Surface supersaturation under mixed transport and reaction control: zinc selenide growth

Problem

A flat zinc selenide layer grows from zinc vapour and Se₂ in an argon carrier by the reaction

Zn(g) + ½ Se₂(g) ⇌ ZnSe(s).

The gas and the surface are at T = 1200 K. The Se₂ pressure is held at p_Se = 1000 Pa everywhere, including the surface. The zinc pressure in the well-mixed bulk gas is p_b = 10 Pa.

The following parameters are assumed, so the numerical results belong to this model system:

• Equilibrium constant for decomposition of the solid: K = 10⁻⁶, with standard pressure p° = 100 kPa
• Diffusion coefficient of zinc in the gas: D = 10 cm²/s
• Thickness of the stagnant gas film above the surface: δ = 5 mm
• Surface rate constant at this temperature and selenium pressure: k_s = 0.6 m/s
• Number density of ZnSe formula units in the solid: N = 2 × 10²⁸ m⁻³

The gases are ideal and the state is steady. Zinc crosses the film by Fick diffusion alone and does not react there. The surface incorporates zinc at the net rate k_s(C_s − C_eq) per unit area, where C_s is the zinc number density in the gas at the surface and C_eq is its equilibrium value. Each incorporated atom adds one formula unit. Define the saturation ratio as S = C/C_eq and the supersaturation as S − 1. Subscripts b and s denote bulk gas and surface.

(a) Find C_eq and S_b.
(b) Derive and evaluate S_s and the growth rate G.
(c) Compare doubling the film coefficient h = D/δ with doubling k_s.
(d) Find the largest p_b that keeps S_s at or below 2, and the growth rate at that pressure.

Solution

(a) Equilibrium

For ideal gases over the pure solid, the chemical potential of the reactants exceeds that of the solid, per formula unit, by

Δμ = k_B T ln[(p_Zn/p°)(p_Se/p°)^(1/2)/K],

where k_B is the Boltzmann constant and p_Zn is the local zinc pressure. Setting Δμ = 0 gives the equilibrium zinc pressure and density:

p_eq = K p° (p°/p_Se)^(1/2) = 1 Pa,

C_eq = p_eq/(k_B T) = 6.04 × 10¹⁹ m⁻³.

Because T and p_Se are uniform, C_eq has one value throughout the film, and Δμ = k_B T ln S. In the bulk gas S_b = p_b/p_eq = 10, so Δμ_b = 238 meV.

(b) Flux balance

Let z be the height above the surface, and count the zinc flux J = D dC/dz as positive towards the surface. In the steady state J is independent of z. The profile is therefore linear between C_s at z = 0 and C_b at z = δ, and

J = h(C_b − C_s), with h = D/δ = 0.200 m/s.

The surface consumes what arrives:

h(C_b − C_s) = k_s(C_s − C_eq).

Divide by C_eq and write S_b − S_s = (S_b − 1) − (S_s − 1). This gives h(S_b − 1) = (h + k_s)(S_s − 1), or

S_s − 1 = (S_b − 1)/(1 + k_s/h).   (1)

The layer thickens at the rate G = J/N. Inserting (1) into the surface rate law gives

G = k_s C_eq (S_s − 1)/N = h k_s C_eq (S_b − 1)/[N(h + k_s)].   (2)

Equivalently, J = (C_b − C_eq)/(1/h + 1/k_s): the transport resistance 1/h and the reaction resistance 1/k_s add. The layer grows for S_b > 1 and evaporates for S_b < 1.

The Damköhler number Da = k_s/h sets the regime. For h → ∞ at fixed k_s (reaction control), S_s → S_b and G → k_s C_eq (S_b − 1)/N. For k_s → ∞ at fixed h (transport control), S_s → 1 and G → h C_eq (S_b − 1)/N.

With the data above,

Da = (0.6 m/s)/(0.200 m/s) = 3,

S_s = 1 + 9/4 = 3.25,

J = (0.6 m/s)(6.04 × 10¹⁹ m⁻³)(2.25) = 8.15 × 10¹⁹ m⁻² s⁻¹,

G = (8.15 × 10¹⁹ m⁻² s⁻¹)/(2 × 10²⁸ m⁻³) = 4.07 nm/s.

The film takes the fraction Da/(1 + Da) = 0.750 of the density difference C_b − C_eq. The driving force left at the surface is Δμ_s = k_B T ln S_s = 122 meV, against 238 meV in the bulk gas.

(c) Doubling one coefficient

Doubling h, by halving δ, halves Da. By (2), G is multiplied by 2(1 + Da)/(2 + Da) = 1.60 and becomes 6.52 nm/s. By (1), S_s rises to 4.60.

Doubling k_s at fixed C_eq doubles Da. Now G is multiplied by 2(1 + Da)/(1 + 2Da) = 1.14 and becomes 4.66 nm/s, while S_s falls to 2.29.

Both changes speed up growth, but they move the surface supersaturation in opposite directions. Doubling h gives the larger gain here because the film has the larger resistance.

(d) Limiting the surface supersaturation

By (1), S_s increases with p_b, so the largest allowed pressure corresponds to S_s = S_max = 2. Solving (1) for the bulk pressure, with the original h and k_s, gives

p_b,max = p_eq[1 + (1 + Da)(S_max − 1)] = 5 Pa.

The first form of (2) gives the growth rate at this pressure:

G_max = k_s C_eq (S_max − 1)/N = 1.81 nm/s.

This rate does not contain h. Doubling h lowers the required bulk zinc pressure to 3.50 Pa and leaves the growth rate at the prescribed surface supersaturation unchanged.

The surface saturation ratio falls from S_b under reaction control towards 1 under transport control, with half of the bulk supersaturation left at Da = 1. The curves show S_s from (1) against Da at fixed p_eq = 1 Pa, for bulk zinc pressures of 10 Pa and 5 Pa. At the given Da = 3, the upper curve has S_s = 3.25, while the lower one just meets the limit S_max = 2.

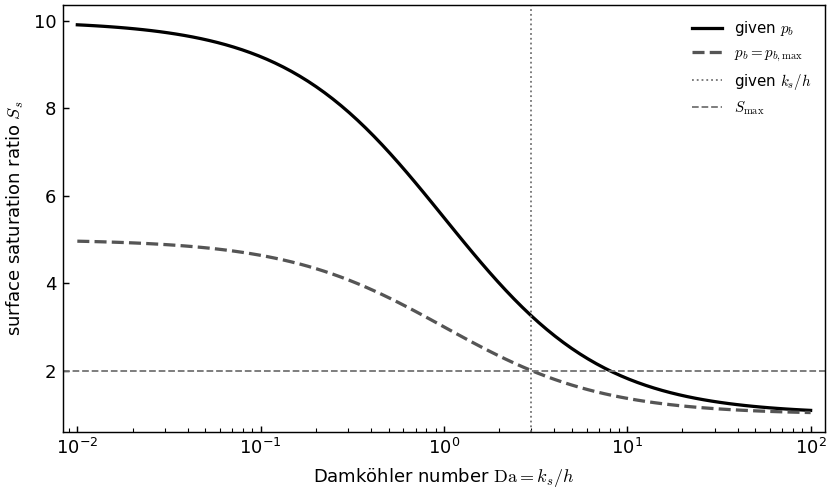

